# Channel transit time in saturation with power-law mobility

## Statement

An n-channel thin-film transistor has channel length $L$, width $W$ and gate capacitance per area $C$. The source is grounded, $x$ runs from source to drain, and $V(x)$ is the channel potential. The local overdrive is $u(x)=V_G-V_T-V(x)$, with the value $U=V_G-V_T>0$ at the source. Current $I$ and charge $Q$ are magnitudes. The premises are:

- The induced charge per area is $Cu$, with constant $C$ and $V_T$ (gradual channel).
- The current is drift current. The induced charge, trapped part included, moves at the mean velocity $v=\mu\,dV/dx$ with the effective mobility $\mu=Ku^{g}$, where $K$ and $g\ge 0$ are constants.
- Saturation means $u(L)=0$, with $L$ independent of bias.

With $m=g+2$ and the effective mobility at the source, $\mu_S=KU^{g}$, the mean transit time is

$$t=\frac{Q}{I}=\frac{m^2}{m+1}\,\frac{L^2}{\mu_S\,(V_G-V_T)} .$$

Constant mobility, $m=2$, gives $t=4L^2/[3\mu(V_G-V_T)]$.

## Inverse problem

A model polycrystalline silicon transistor has $L$ = 2 µm. The following data are made for this exercise and rounded to three figures. Both bias points are in saturation.

| Point | $V_G$ (V) | Channel charge $Q$ (fC) | Current $I$ (µA) |
|---|---|---|---|
| 1 | 3 | 19.6 | 37.2 |
| 2 | 7 | 58.3 | 517 |

The four readings have independent errors. The relative standard error is 1% for each charge and 0.5% for each current. Length and gate voltages are taken as exact. Find $g$, $V_T$ and the source mobility $\mu_{S2}$ at point 2, with their standard errors.

## Solution

Let $\rho=Q_2/Q_1$ and $\Delta V=V_{G2}-V_{G1}$. Then

$$m=\frac{\ln(I_2/I_1)}{\ln\rho},\qquad V_T=V_{G1}-\frac{\Delta V}{\rho-1},$$

$$\mu_{S2}=\frac{m^2}{m+1}\,\frac{L^2 I_2}{Q_2\,(V_{G2}-V_T)} .$$

Neither $W$ nor $C$ is needed. The data give:

| Quantity | Value | Standard error |
|---|---|---|
| $g=m-2$ | 0.414 | 0.032 |
| $V_T$ (V) | 0.974 | 0.043 |
| $t_2=Q_2/I_2$ (ps) | 112.8 | 1.3 |
| $\mu_{S2}$ (cm²/(V s)) | 100.5 | 2.0 |

At point 1 the transit time is 526.9 ps, and the source mobility is $\mu_{S1}=\mu_{S2}\rho^{-g}$ = 64.0 cm²/(V s).

The inferred $g$ lies more than five of its standard errors above zero, so within this model the data speak against constant mobility. Using the constant-mobility formula with the same $t_2$ and $V_T$ would give 78.5 cm²/(V s) at point 2. The ratio of this value to $\mu_{S2}$ is $4(m+1)/(3m^2)$. It is below 1 for every $m>2$, because

$$4(m+1)-3m^2=-(3m+2)(m-2).$$

The transit time falls more steeply with gate voltage for the power-law mobility than for a constant mobility matched at point 2. Both curves show $t$ against $V_G$ for $L$ = 2 µm and $V_T$ = 0.974 V, with $g$ = 0.414 for the power law; the markers are the quotients $Q/I$ of the data. At point 1 the constant-mobility curve gives only 335.4 ps, against 526.9 ps from the data, whereas the power-law curve passes through both points by construction.

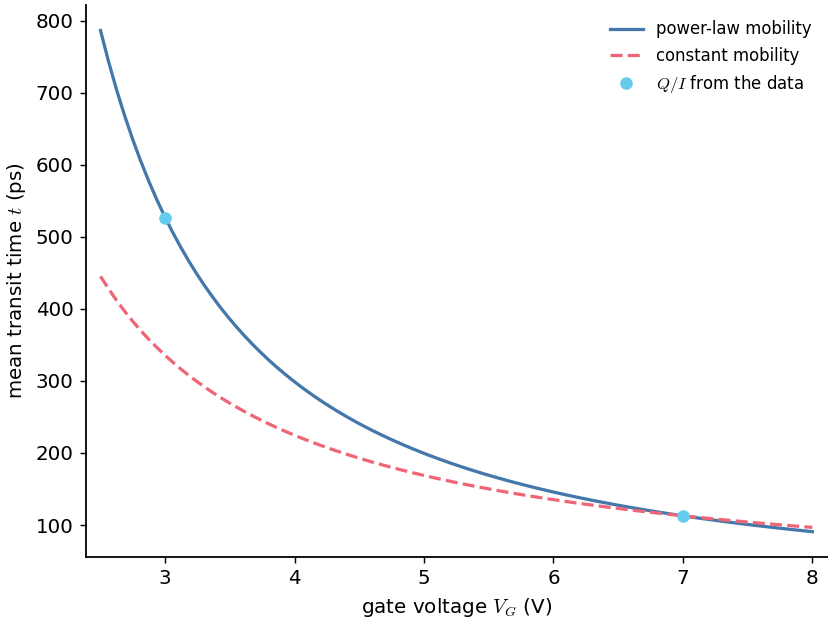

## Proof of the transit time

Since $dV/dx=-du/dx$, the current is

$$I=WCu\,v=-WCK\,u^{m-1}\frac{du}{dx}.$$

In steady state $I$ does not depend on $x$. Integration from $x=0$, where $u=U$, to $x=L$, where $u=0$, gives

$$I=\frac{WCK\,U^m}{mL}=\frac{WC\mu_S U^2}{mL}.$$

Integration from $0$ to $x$ gives $U^m-u^m=U^m x/L$, hence

$$u(x)=U\left(1-\frac{x}{L}\right)^{1/m}.$$

The channel charge follows as

$$Q=WC\int_0^L u\,dx=\frac{m}{m+1}\,WCLU .$$

The time needed to cross the channel at the mean velocity is

$$t=\int_0^L\frac{dx}{v}=\int_0^L\frac{WCu}{I}\,dx=\frac{Q}{I}.$$

Dividing the expression for $Q$ by that for $I$ gives the stated result.

## Proof of the inversion

The two points share $W$, $C$, $L$, $K$, $m$ and $V_T$. Therefore $Q\propto U$ and $I\propto U^m$, so that

$$\frac{U_2}{U_1}=\rho,\qquad \frac{I_2}{I_1}=\rho^m .$$

The logarithm of the second relation gives $m$. The first relation, together with $U_2-U_1=\Delta V$, gives $U_1=\Delta V/(\rho-1)$ and thus $V_T=V_{G1}-U_1$. Solving the transit-time formula at point 2 for the mobility, with $t_2=Q_2/I_2$, gives $\mu_{S2}$. Finally, $\mu_S=KU^g$ gives $\mu_{S1}=\mu_{S2}\rho^{-g}$.

## Propagation of errors

Write $\delta i_k=\delta I_k/I_k$ and $\delta q_k=\delta Q_k/Q_k$ for the relative errors, with standard deviations $s_I$ and $s_Q$. All expressions below are of first order in these errors.

**Exponent.** Differentiating $m\ln\rho=\ln(I_2/I_1)$ gives

$$\delta m=\frac{\delta i_2-\delta i_1-m(\delta q_2-\delta q_1)}{\ln\rho},\qquad
\sigma_m=\frac{\sqrt{2(s_I^2+m^2s_Q^2)}}{\ln\rho}.$$

Since $g=m-2$, the standard error of $g$ is also $\sigma_m$.

**Threshold.** With $\delta\rho=\rho(\delta q_2-\delta q_1)$,

$$\delta V_T=\frac{\rho\,\Delta V}{(\rho-1)^2}(\delta q_2-\delta q_1),\qquad
\sigma_{V_T}=\frac{\sqrt2\,\rho\,\Delta V}{(\rho-1)^2}\,s_Q .$$

**Transit time.** The quotient $t_2=Q_2/I_2$ has the relative standard error $\sqrt{s_Q^2+s_I^2}$.

**Mobility.** Because $V_{G2}-V_T=U_2=Q_2\Delta V/(Q_2-Q_1)$,

$$\mu_{S2}=\frac{m^2}{m+1}\,\frac{L^2I_2(Q_2-Q_1)}{Q_2^2\,\Delta V}.$$

The factor containing $m$ has the logarithmic derivative

$$\frac{2}{m}-\frac{1}{m+1}=\frac{m+2}{m(m+1)} .$$

The difference of charges contributes

$$\delta\ln(Q_2-Q_1)=\frac{\rho\,\delta q_2-\delta q_1}{\rho-1}.$$

Inserting $\delta m$ and collecting terms gives

$$\frac{\delta\mu_{S2}}{\mu_{S2}}=(1+a)\,\delta i_2-a\,\delta i_1-(1+b)\,\delta q_2+b\,\delta q_1,$$

$$a=\frac{m+2}{m(m+1)\ln\rho},\qquad b=ma-\frac{1}{\rho-1}.$$

For independent errors,

$$\left(\frac{\sigma_\mu}{\mu_{S2}}\right)^2=s_I^2\left[(1+a)^2+a^2\right]+s_Q^2\left[(1+b)^2+b^2\right].$$

Here $a$ = 0.491 and $b$ = 0.680. The relative standard error of the mobility is 2.0%, and the charge term contributes more to its square than the current term.

**Common scale errors.** If both currents carry the same relative error $\varepsilon$, then $m$ and $V_T$ do not change, and $\mu_{S2}$ changes by the relative amount $\varepsilon$. If both charges carry it, $m$ and $V_T$ again do not change, and $\mu_{S2}$ changes by $-\varepsilon$ to first order.